# How far off are the linear and parabolic limits of oxide growth?

The thickness $x$ of a thermal oxide follows from $x^2+Ax=BT$, with $T$ a time that includes the initial oxide. Dropping one term on the left gives a linear or a parabolic estimate. This guide derives the growth law and then finds the error of each estimate in closed form. At each **Predict** line, cover what follows and write down your own answer first.

## 1. Premises

The oxide is a flat layer on silicon. Temperature and steam pressure are constant, and all coefficients below are positive constants. Concentrations refer to water dissolved in the oxide, and fluxes count molecules per area and time, positive towards the silicon.

1. **Entry from the gas.** The flux into the outer surface is $F_1=h_g(C^*-C_0)$. Here $C_0$ is the concentration just inside that surface, $C^*$ is its value in equilibrium with the gas, and $h_g$ is a transfer coefficient.
2. **Diffusion.** Water obeys Fick's law with diffusivity $D$ and is neither consumed nor stored inside the layer. The concentration profile is then a straight line, and $F_2=D(C_0-C_i)/x$, where $C_i$ is the concentration at the silicon interface.
3. **Reaction.** The interface consumes water at the rate $F_3=kC_i$.
4. **Quasi-steady state.** At each instant $F_1=F_2=F_3=F$.
5. **Growth.** Each unit volume of new oxide consumes $N$ water molecules, so $N\,dx/dt=F$.

## 2. From three fluxes to one growth rate

**Predict:** the same flux passes through three steps in a row. How will their resistances combine?

Solve each flux law for its concentration difference:

$$C^*-C_0=\frac{F}{h_g},\qquad C_0-C_i=\frac{Fx}{D},\qquad C_i=\frac{F}{k}.$$

Adding the three equations cancels $C_0$ and $C_i$, so the resistances add:

$$C^*=F\left(\frac1{h_g}+\frac xD+\frac1k\right).$$

Insert $F$ into premise 5 and multiply numerator and denominator by $2D$:

$$\frac{dx}{dt}=\frac{C^*/N}{\dfrac1{h_g}+\dfrac1k+\dfrac xD}=\frac{B}{2x+A},$$

$$A=2D\left(\frac1k+\frac1{h_g}\right),\qquad B=\frac{2DC^*}{N}.$$

$A$ is a length and $B$ is a length squared per time. Both are positive because every coefficient in them is positive.

## 3. Integrate, and absorb the initial oxide

Let the oxide have thickness $x_i\ge0$ at clock time $t=0$. Separating the variables gives

$$\int_{x_i}^{x}(2x'+A)\,dx'=B\int_0^t dt',$$

and therefore

$$x^2+Ax-(x_i^2+Ax_i)=Bt.$$

**Predict:** which shift of the time origin removes the terms in $x_i$?

Define

$$\tau=\frac{x_i^2+Ax_i}{B},\qquad T=t+\tau.$$

The growth law becomes

$$x^2+Ax=BT.$$

In the model, $\tau$ is the time needed to grow $x_i$ from bare silicon under the same conditions. For $T>0$ the quadratic has one positive root,

$$x=\frac A2\left(\sqrt{1+\frac{4BT}{A^2}}-1\right).$$

## 4. The two estimates and their errors

Dropping $x^2$ from the growth law defines the linear estimate $x_L$. Dropping $Ax$ defines the parabolic estimate $x_P$:

$$x_L=\frac BA\,T,\qquad x_P=\sqrt{BT}.$$

Both use the full time $T$.

**Predict:** will the two estimates err in opposite directions, so that they bracket the true thickness?

There is no need to expand the square root in the solution. Replace $BT$ by $x^2+Ax$, which is an equality, and divide by $x>0$. For the linear estimate,

$$\frac{x_L}{x}=\frac{BT}{Ax}=\frac{x^2+Ax}{Ax}=1+\frac xA.$$

For the parabolic estimate,

$$\frac{x_P}{x}=\frac{\sqrt{x^2+Ax}}{x}=\sqrt{\frac{x^2+Ax}{x^2}}=\sqrt{1+\frac Ax}.$$

Since $x/A$ and $A/x$ are positive, both ratios exceed 1. Both estimates are too large for every $T>0$, so they do not bracket $x$. The reason is visible in the growth rate $B/(2x+A)$: each estimate removes a positive term from the denominator, which raises the rate at a given thickness.

The ratios also show where each estimate becomes accurate. The linear ratio tends to 1 as $x/A\to0$, and the parabolic ratio tends to 1 as $x/A\to\infty$.

## 5. Turn the errors into thickness limits

Suppose a relative error of at most $\varepsilon>0$ is allowed.

**Predict:** which range of $x$ does each estimate then cover?

The relative error of the linear estimate is $x_L/x-1=x/A$. The condition is

$$x\le\varepsilon A.$$

For the parabolic estimate, the condition $\sqrt{1+A/x}\le1+\varepsilon$ has positive sides and may be squared:

$$\frac Ax\le(1+\varepsilon)^2-1=\varepsilon(2+\varepsilon),$$

$$x\ge\frac{A}{\varepsilon(2+\varepsilon)}.$$

The absolute error of the parabolic estimate behaves differently from its relative error. Multiplying and dividing by $x_P+x$ gives

$$x_P-x=\frac{x_P^2-x^2}{x_P+x}=\frac{Ax}{x_P+x}=\frac{A}{1+\sqrt{1+A/x}}.$$

As $x$ grows, the denominator falls towards 2. The absolute error therefore rises towards $A/2$ while the relative error falls towards zero.

## 6. Choose the better estimate

Since both estimates are too large, the smaller one is the closer one.

**Predict:** at what time do they change places?

Both are positive, so $x_L\le x_P$ is equivalent to $x_L^2\le x_P^2$, that is, to $B^2T^2/A^2\le BT$. This gives

$$T\le\frac{A^2}{B}.$$

At $T=A^2/B$ both estimates equal $A$. The true thickness then satisfies $x^2+Ax=A^2$. With $u=x/A$ this reads $u^2+u=1$, whose positive root is

$$g=\frac{\sqrt5-1}{2}.$$

At this point the common ratio of estimate to thickness is $1/g=1+g=(1+\sqrt5)/2$, or 1.618.

This ratio is also the worst case for the smaller estimate. For $u\le g$ the linear ratio $1+u$ is at most $1+g$. For $u\ge g$ the parabolic ratio $\sqrt{1+1/u}$ is at most $\sqrt{1+1/g}$, and

$$1+\frac1g=2+g=1+2g+g^2=(1+g)^2.$$

The middle equality uses $g^2+g=1$. Hence

$$\frac{\min(x_L,x_P)}{x}\le\frac{1+\sqrt5}{2}.$$

The two curves cross at $x/A=g$, where both estimates are too large by the same factor, 1.618. They show the ratio of each estimate to the true thickness against $x/A$, the only quantity on which these ratios depend. The linear curve is the lower one to the left of the crossing and the parabolic curve to the right, so the smaller estimate is never further off than at the crossing itself.

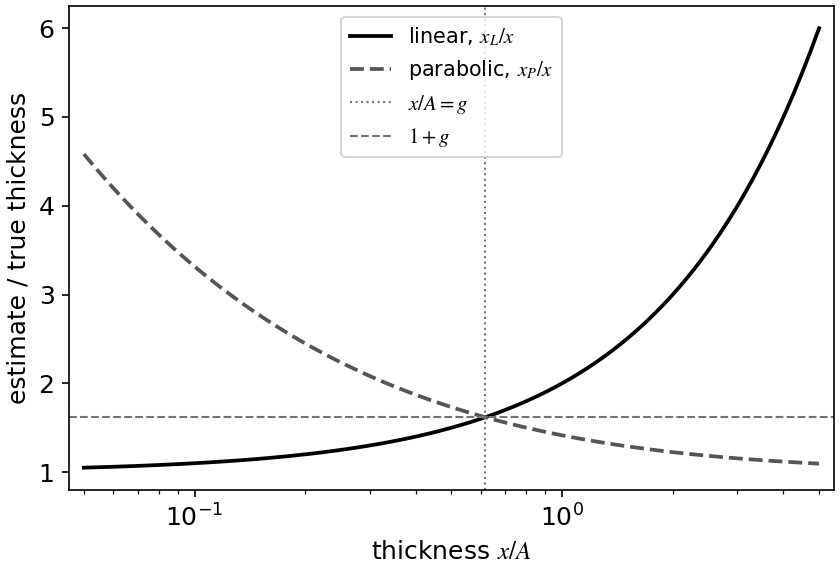

## 7. Keep the two clocks apart

**Predict:** does the overestimate survive if the clock time $t$ replaces $T$ in the two estimates?

Test the start of the run with $x_i>0$. At $t=0$ the expressions $(B/A)t$ and $\sqrt{Bt}$ are both zero, while the oxide has thickness $x_i$. Both are then too small. The result of section 4 thus rests on using $T=t+\tau$.

## 8. What the error does to a planned run

Suppose the parabolic law is used in reverse, to choose the time for a target thickness $X$. It prescribes $T_P=X^2/B$, whereas the growth law requires

$$T_X=\frac{X^2+AX}{B}=T_P+\frac{AX}{B}.$$

**Predict:** will the oxide come out too thick or too thin?

The prescribed time is too short by $AX/B$, so the oxide is too thin. Its thickness $x_s$ satisfies $x_s^2+Ax_s=BT_P=X^2$. Completing the square gives

$$x_s=\sqrt{X^2+\frac{A^2}{4}}-\frac A2.$$

The shortfall is

$$X-x_s=\frac A2-\left(\sqrt{X^2+\frac{A^2}{4}}-X\right)<\frac A2,$$

because the bracket is positive. An estimate that overstates thickness at a given time understates the time for a given thickness.

## 9. Illustration: a steam oxide for waveguide cladding

A silicon wafer is to receive a silica cladding of total thickness $X=$ 2000 nm in steam at 1100 °C. It starts with 50 nm of oxide. The model takes the assumed parameters $A=$ 100 nm and $B=$ 140 nm²/s at this temperature, so the numbers below belong to the model.

**Predict:** which estimate should be used here, and will it meet a relative tolerance of $\varepsilon=$ 0.05?

The parabolic estimate meets this tolerance for thicknesses from $A/[\varepsilon(2+\varepsilon)]=$ 976 nm upwards. The target lies above that limit. The linear estimate would require a thickness of at most $\varepsilon A=$ 5 nm.

The growth law requires $T_X=$ 30000 s. The initial oxide accounts for $\tau=$ 53.6 s, which leaves a clock time of $t=T_X-\tau=$ 29946 s. At the end of this run the thickness and its estimates are:

| Quantity | Thickness (nm) | Ratio to true thickness |
|---|---:|---:|
| Growth law, $x$ | 2000 | 1 |
| Linear, $x_L$ | 42000 | 21 |
| Parabolic, $x_P$ | 2049.4 | 1.025 |

The closed forms give the same ratios: $1+X/A=$ 21 and $\sqrt{1+A/X}=$ 1.025. The parabolic estimate is too large by 2.47 %, which is within the tolerance.

If the parabolic law sets the time instead, the run is too short by $AX/B=$ 1430 s. The oxide then reaches 1950.6 nm and misses the target by 49.4 nm, which is below the bound $A/2=$ 50 nm.